\section*{Non-monotonic flat-band signal in scanning capacitance microscopy}

\subsection*{Statement}

A planar tip--oxide--semiconductor stack has oxide capacitance $C_{\mathrm{ox}}$ per unit area and an n-type semiconductor with donor concentration $N$ and permittivity $\varepsilon_s$. Let $C$ be the capacitance of the stack per unit area and $V$ the voltage of the tip relative to the semiconductor bulk. Under the premises listed below, the slope of the capacitance curve at flat band is
\begin{equation}
S\equiv\left.\frac{dC}{dV}\right|_{\mathrm{FB}}
=\frac{q}{3k_BT}\,\frac{C_s\,C_{\mathrm{ox}}^{3}}{(C_{\mathrm{ox}}+C_s)^{3}},
\label{eq:signal}
\end{equation}
with
\begin{equation}
C_s=\frac{\varepsilon_s}{L_D},\qquad
L_D=\sqrt{\frac{\varepsilon_s k_BT}{q^{2}N}} .
\label{eq:debye}
\end{equation}
Here $q>0$ is the elementary charge, $L_D$ the Debye length and $C_s$ the flat-band capacitance of the semiconductor.

At fixed $T$, $\varepsilon_s$ and $C_{\mathrm{ox}}$, the signal $S$ rises with $N$ up to a single maximum and then falls. The maximum lies at $C_s=C_{\mathrm{ox}}/2$, which means
\begin{equation}
N^{*}=\frac{k_BT\,C_{\mathrm{ox}}^{2}}{4q^{2}\varepsilon_s},
\qquad
S^{*}=\frac{4}{81}\,\frac{q\,C_{\mathrm{ox}}}{k_BT}.
\label{eq:peak}
\end{equation}

Every signal with $0<S<S^{*}$ therefore belongs to two donor concentrations, one on each side of $N^{*}$. With $s=S/S^{*}$ and $\theta=\arcsin\sqrt{s}$ they are
\begin{equation}
N_{1,2}=4r_{1,2}^{2}N^{*},\qquad
r_1=\frac{3\sin(\theta/3)}{\sqrt{s}}-1,\qquad
r_2=\frac{3\sin[(\pi-\theta)/3]}{\sqrt{s}}-1 ,
\label{eq:branches}
\end{equation}
where $r=C_s/C_{\mathrm{ox}}$ and $N_1<N^{*}<N_2$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The stack is planar and laterally uniform. The oxide has thickness $d$ and permittivity $\varepsilon_{\mathrm{ox}}$, so $C_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}/d$. The semiconductor fills the half-space $x>0$. The tip face is an equipotential, and stray capacitance is left out of $C$.
\item The donors are uniformly distributed and fully ionised. Holes are left out of the charge balance. The electrons obey Boltzmann statistics, so their concentration is $n=N\exp(q\psi/k_BT)$, where the electrostatic potential $\psi(x)$ is zero deep in the bulk.
\item No current crosses the oxide. Charge in the oxide and at its interfaces, if present, does not depend on $V$. The electrons remain in equilibrium while the voltage is modulated.
\item Each donor concentration is read at its own flat-band voltage $V_{\mathrm{FB}}$, the voltage at which $\psi=0$ throughout the semiconductor.
\end{enumerate}

The reduced potential is $u=q\psi/k_BT$, and the subscript $s$ on $\psi_s$ and $u_s$ denotes the semiconductor surface $x=0$. Positive $u_s$ means electron accumulation, negative $u_s$ depletion.

\subsection*{Proof of the signal formula}

\paragraph{Step 1: field in the semiconductor.}
The charge density is $\rho=q(N-n)=qN(1-e^{u})$. Poisson's equation $\psi''=-\rho/\varepsilon_s$, multiplied by $q/k_BT$, becomes
\begin{equation}
\frac{d^{2}u}{dx^{2}}=\frac{e^{u}-1}{L_D^{2}} .
\label{eq:poisson}
\end{equation}
Multiply both sides by $du/dx$ and integrate from $x$ to infinity, where $u$ and $du/dx$ vanish. The left side gives $-\tfrac12(du/dx)^2$. The right side gives $[e^{u}-u]$ between its value at $x$ and its bulk value $1$, divided by $L_D^2$. Hence
\begin{equation}
\left(\frac{du}{dx}\right)^{2}=\frac{2g(u)}{L_D^{2}},
\qquad g(u)=e^{u}-u-1 .
\label{eq:first}
\end{equation}
The derivative $g'(u)=e^{u}-1$ has the sign of $u$, and $g(0)=0$. So $g(u)>0$ for every $u\neq0$.

The sign of $du/dx$ follows from uniqueness. Suppose $u_s\neq0$ and $u$ vanished at some finite $x_0$. Then \eqref{eq:first} would give $du/dx=0$ there too, and the unique solution of \eqref{eq:poisson} with these two initial values is $u\equiv0$, which contradicts $u_s\neq0$. Thus $u$ keeps its sign, and $du/dx$ has no zero. Since $u$ tends to zero in the bulk, $du/dx$ has the sign opposite to $u_s$.

\paragraph{Step 2: charge as a function of surface potential.}
Let $\sigma$ be minus the semiconductor charge per unit area. Integrating Poisson's equation gives
\begin{equation}
\sigma=-\int_0^{\infty}\rho\,dx
=\varepsilon_s\int_0^{\infty}\psi''\,dx
=-\varepsilon_s\,\psi'(0).
\end{equation}
With $\psi'=(k_BT/q)\,du/dx$, equation \eqref{eq:first} and the sign just found,
\begin{equation}
\sigma=\frac{k_BT}{q}\,C_s\,\mathrm{sgn}(u_s)\sqrt{2g(u_s)} .
\label{eq:sigma}
\end{equation}

\paragraph{Step 3: expansion about flat band.}
The exponential series gives
\begin{equation}
2g(u)=u^{2}\left(1+\frac{u}{3}+\frac{u^{2}}{12}+\cdots\right).
\end{equation}
The bracket equals $1$ at $u=0$, so its square root is analytic near that point. Moreover $\mathrm{sgn}(u)\sqrt{u^{2}}=u$, which removes the apparent kink in \eqref{eq:sigma}. Therefore
\begin{equation}
\sigma=\frac{k_BT}{q}\,C_s\left[u_s+\frac{u_s^{2}}{6}+O(u_s^{3})\right].
\end{equation}
The differential capacitance of the semiconductor is $C_{\mathrm{sc}}=d\sigma/d\psi_s=(q/k_BT)\,d\sigma/du_s$. Differentiating the analytic expansion term by term,
\begin{equation}
C_{\mathrm{sc}}=C_s\left[1+\frac{u_s}{3}+O(u_s^{2})\right],
\qquad
\left.\frac{dC_{\mathrm{sc}}}{d\psi_s}\right|_{\mathrm{FB}}
=\frac{q\,C_s}{3k_BT}.
\label{eq:csc}
\end{equation}
The first relation identifies $C_s$ as the value of $C_{\mathrm{sc}}$ at flat band. The second contains the factor $1/3$ of the final formula. It comes from the asymmetry of the space charge: electrons accumulate exponentially, whereas the donor charge exposed in depletion is bounded by $qN$ per unit volume.

\paragraph{Step 4: voltage balance.}
The stack as a whole is neutral. Gauss's law then gives the displacement at any point in the oxide as $\sigma$ minus the oxide and interface charge lying between that point and the semiconductor. This second part is independent of $V$ by premise 3. Integration of the field across the oxide yields a potential drop $\sigma/C_{\mathrm{ox}}$ plus a constant. The contact potential difference is also constant. At flat band both $\psi_s$ and $\sigma$ vanish, so all constants together equal $V_{\mathrm{FB}}$:
\begin{equation}
V=V_{\mathrm{FB}}+\psi_s+\frac{\sigma}{C_{\mathrm{ox}}}.
\label{eq:voltage}
\end{equation}
Differentiation with respect to $\psi_s$ gives
\begin{equation}
\frac{dV}{d\psi_s}=1+\frac{C_{\mathrm{sc}}}{C_{\mathrm{ox}}},
\qquad
\frac{d\psi_s}{dV}=\frac{C_{\mathrm{ox}}}{C_{\mathrm{ox}}+C_{\mathrm{sc}}}.
\label{eq:divider}
\end{equation}
The tip charge differs from $\sigma$ by a constant, so the measured capacitance is
\begin{equation}
C=\frac{d\sigma}{dV}=C_{\mathrm{sc}}\frac{d\psi_s}{dV}
=\frac{C_{\mathrm{ox}}C_{\mathrm{sc}}}{C_{\mathrm{ox}}+C_{\mathrm{sc}}},
\label{eq:series}
\end{equation}
the series combination of oxide and semiconductor.

\paragraph{Step 5: slope.}
At fixed $C_{\mathrm{ox}}$, the quotient rule applied to \eqref{eq:series} gives
\begin{equation}
\frac{dC}{dC_{\mathrm{sc}}}
=\frac{C_{\mathrm{ox}}(C_{\mathrm{ox}}+C_{\mathrm{sc}})-C_{\mathrm{ox}}C_{\mathrm{sc}}}{(C_{\mathrm{ox}}+C_{\mathrm{sc}})^{2}}
=\frac{C_{\mathrm{ox}}^{2}}{(C_{\mathrm{ox}}+C_{\mathrm{sc}})^{2}} .
\end{equation}
The chain rule, evaluated at flat band, combines this with \eqref{eq:csc} and \eqref{eq:divider}:
\begin{equation}
S=\frac{dC}{dC_{\mathrm{sc}}}\,
\frac{dC_{\mathrm{sc}}}{d\psi_s}\,
\frac{d\psi_s}{dV}
=\frac{C_{\mathrm{ox}}^{2}}{(C_{\mathrm{ox}}+C_s)^{2}}\;
\frac{q\,C_s}{3k_BT}\;
\frac{C_{\mathrm{ox}}}{C_{\mathrm{ox}}+C_s}.
\end{equation}
This is \eqref{eq:signal}. The slope is positive, because a more positive tip attracts electrons and raises $C$. For a p-type semiconductor under the corresponding premises, reversing all charges and potentials maps the problem onto the present one. That reversal leaves $C$ unchanged and turns $V-V_{\mathrm{FB}}$ into its negative, so $dC/dV$ changes sign and $|dC/dV|$ keeps the same form.

\subsection*{Proof of the maximum}

Set $r=C_s/C_{\mathrm{ox}}$. Then
\begin{equation}
S=\frac{q\,C_{\mathrm{ox}}}{3k_BT}\,f(r),
\qquad f(r)=\frac{r}{(1+r)^{3}} .
\end{equation}
The derivative is
\begin{equation}
f'(r)=\frac{(1+r)-3r}{(1+r)^{4}}=\frac{1-2r}{(1+r)^{4}} .
\end{equation}
It is positive for $0<r<1/2$ and negative for $r>1/2$. Hence $f$ has one maximum on $r>0$, at $r=1/2$, with
\begin{equation}
f\!\left(\tfrac12\right)=\frac{1/2}{(3/2)^{3}}=\frac{4}{27},
\end{equation}
which gives $S^{*}$ in \eqref{eq:peak}. From \eqref{eq:debye},
\begin{equation}
C_s^{2}=\frac{q^{2}\varepsilon_s N}{k_BT},
\end{equation}
so $r$ increases with $N$, and a maximum in $r$ is a maximum in $N$. Setting $C_s^{2}=C_{\mathrm{ox}}^{2}/4$ and solving for $N$ gives $N^{*}$ in \eqref{eq:peak}. Comparison with general $N$ shows
\begin{equation}
r=\frac12\sqrt{\frac{N}{N^{*}}},\qquad N=4r^{2}N^{*}.
\label{eq:rn}
\end{equation}

The two sides of the maximum have different origins. As $r\to0$, $f(r)/r\to1$ and $S\to qC_s/(3k_BT)$ to leading order, so $S$ grows as $\sqrt{N}$. The signal is then set by the nonlinearity of the semiconductor capacitance. As $r\to\infty$, $r^{2}f(r)\to1$ and
\begin{equation}
S\to\frac{q\,C_{\mathrm{ox}}^{3}}{3k_BT\,C_s^{2}}
=\frac{C_{\mathrm{ox}}^{3}}{3q\,\varepsilon_s N}
\end{equation}
to leading order, so $S$ falls as $1/N$. Here most of the voltage change drops across the oxide, and the series capacitance responds weakly to a change in $C_{\mathrm{sc}}$.

In terms of lengths, the condition $C_s=C_{\mathrm{ox}}/2$ reads
\begin{equation}
L_D=\frac{2\varepsilon_s}{\varepsilon_{\mathrm{ox}}}\,d .
\end{equation}
Since $C_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}/d$, the dividing concentration scales as $N^{*}\propto d^{-2}$ and the peak signal as $S^{*}\propto d^{-1}$. Halving the oxide thickness raises $N^{*}$ fourfold and doubles $S^{*}$.

\subsection*{Proof of the two-branch inversion}

The function $f$ rises continuously from $0$ to $4/27$ on $0<r\le1/2$ and falls continuously towards $0$ on $r\ge1/2$. For $0<s<1$ the equation
\begin{equation}
s=\frac{27}{4}\,\frac{r}{(1+r)^{3}}
\label{eq:invert}
\end{equation}
thus has exactly one solution on each side of $r=1/2$. To find both, put
\begin{equation}
1+r=\frac{3y}{\sqrt{s}} .
\end{equation}
Equation \eqref{eq:invert}, written as $\tfrac{4}{27}s(1+r)^{3}=(1+r)-1$, becomes
\begin{equation}
\frac{4y^{3}}{\sqrt{s}}=\frac{3y}{\sqrt{s}}-1,
\qquad\text{or}\qquad
3y-4y^{3}=\sqrt{s}.
\end{equation}
With $y=\sin\varphi$, the identity $\sin3\varphi=3\sin\varphi-4\sin^{3}\varphi$ turns this into $\sin3\varphi=\sin\theta$. The three roots of the cubic are
\begin{equation}
y=\sin\frac{\theta}{3},\qquad
y=\sin\frac{\pi-\theta}{3},\qquad
y=-\sin\frac{\pi+\theta}{3}.
\end{equation}
The third is negative and would require $1+r<0$. The two solutions with $r>0$ must therefore be the first two roots. Because $0<\theta<\pi/2$, we have $\theta/3<\pi/6<(\pi-\theta)/3<\pi/2$, so the first root gives the smaller $r$. This proves \eqref{eq:branches}, with $N$ obtained from \eqref{eq:rn}.

\paragraph{Sensitivity to the reading.}
Since $C_s\propto\sqrt{N}$, the logarithmic slope of the signal is
\begin{equation}
p\equiv\frac{d\ln S}{d\ln N}
=\frac12\,\frac{d\ln f}{d\ln r}
=\frac12\left(1-\frac{3r}{1+r}\right)
=\frac{1-2r}{2(1+r)} .
\label{eq:slope}
\end{equation}
To first order, a relative error $\delta S/S$ in the reading causes a relative error $\delta N/N=p^{-1}\,\delta S/S$ in the concentration on a chosen branch. The factor $|p|^{-1}$ diverges at $N^{*}$, where a first-order change of doping leaves the signal unchanged.

\paragraph{Choice of branch.}
The flat-band capacitance from \eqref{eq:series} is
\begin{equation}
\frac{C_{\mathrm{FB}}}{C_{\mathrm{ox}}}=\frac{r}{1+r}.
\label{eq:cfb}
\end{equation}
Its derivative $1/(1+r)^{2}$ is positive, so $C_{\mathrm{FB}}$ increases monotonically with $N$. It equals $C_{\mathrm{ox}}/3$ at the signal maximum. A flat-band capacitance below $C_{\mathrm{ox}}/3$ selects $N_1$, and one above it selects $N_2$.

\subsection*{Illustration: n-type gallium arsenide under aluminium oxide}

Take a model of an n-type gallium arsenide layer under an aluminium oxide film of thickness 20 nm at 300 K. The relative permittivities are assumed to be 13 for the semiconductor and 9 for the oxide. The numbers below are results of this model.

The oxide capacitance is 0.00398 F/m$^2$. Equation \eqref{eq:peak} places the signal maximum at
$N^{*}=$ 5.56 × 10¹⁵ cm$^{-3}$, where the Debye length is 57.8 nm. The peak signal is $S^{*}=$ 0.00761 F/(V\,m$^2$).

Let a calibrated reading at flat band be $s=$ 0.9 of the peak, or $S=$ 0.00685 F/(V\,m$^2$). Equations \eqref{eq:branches}, \eqref{eq:slope} and \eqref{eq:cfb} give two candidates:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Lower branch & Upper branch \\
\hline
$r=C_s/C_{\mathrm{ox}}$ & 0.279 & 0.865 \\
$N$ (cm$^{-3}$) & 1.73 × 10¹⁵ & 1.67 × 10¹⁶ \\
$C_{\mathrm{FB}}/C_{\mathrm{ox}}$ & 0.218 & 0.464 \\
$p=d\ln S/d\ln N$ & 0.173 & −0.196 \\
\hline
\end{tabular}
\end{center}

The same signal thus corresponds to concentrations that differ by a factor of 9.62. The capacitance ratios lie on opposite sides of $1/3$ and resolve the ambiguity. A reading error of 1 percent changes the inferred concentration, to first order, by 5.8 percent on the lower branch and by 5.1 percent on the upper branch.

Whereas the signal $S/S^{*}$ rises to a maximum and then falls with increasing $N$, the flat-band capacitance ratio $C_{\mathrm{FB}}/C_{\mathrm{ox}}$ rises throughout. Both are plotted for the oxide thickness of 20 nm at 300 K, with relative permittivities of 13 for the semiconductor and 9 for the oxide. The reading $s=$ 0.9 meets the signal curve at $N_1$ and $N_2$, where the capacitance curve takes two clearly different values.

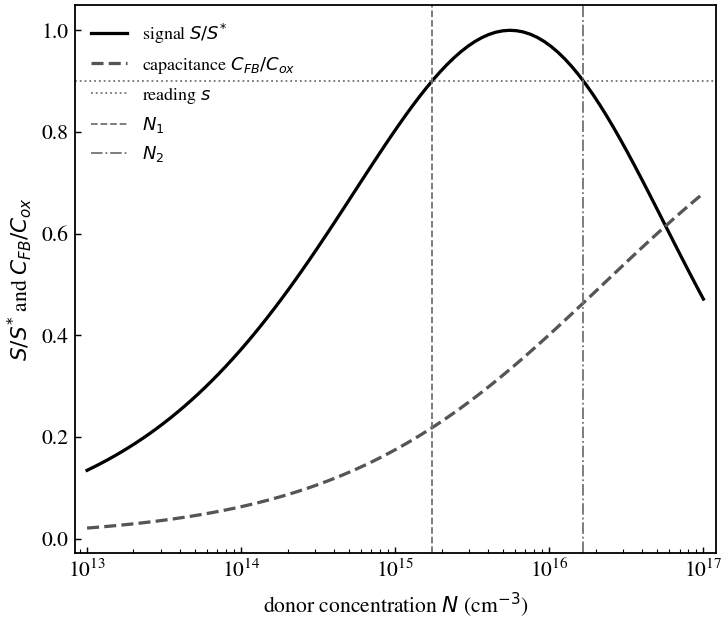

The Boltzmann premise can be checked at the upper concentration. Let $E_c$ be the conduction-band edge, $E_F$ the Fermi level and $N_c$ the effective density of states, defined by $N=N_c\exp[-(E_c-E_F)/k_BT]$. For a band state at energy $E$ put $z=(E-E_F)/k_BT$. Its Fermi--Dirac occupation $1/(1+e^{z})$ falls short of the Boltzmann value $e^{-z}$ by the relative amount
\begin{equation}
1-\frac{e^{z}}{1+e^{z}}=\frac{1}{1+e^{z}}<e^{-z}\le\frac{N}{N_c}.
\end{equation}
With an assumed $N_c$ of 5 × 10¹⁷ cm$^{-3}$, this bound on the occupation error at flat band is 3.3 percent for $N_2$, and it is smaller for $N_1$.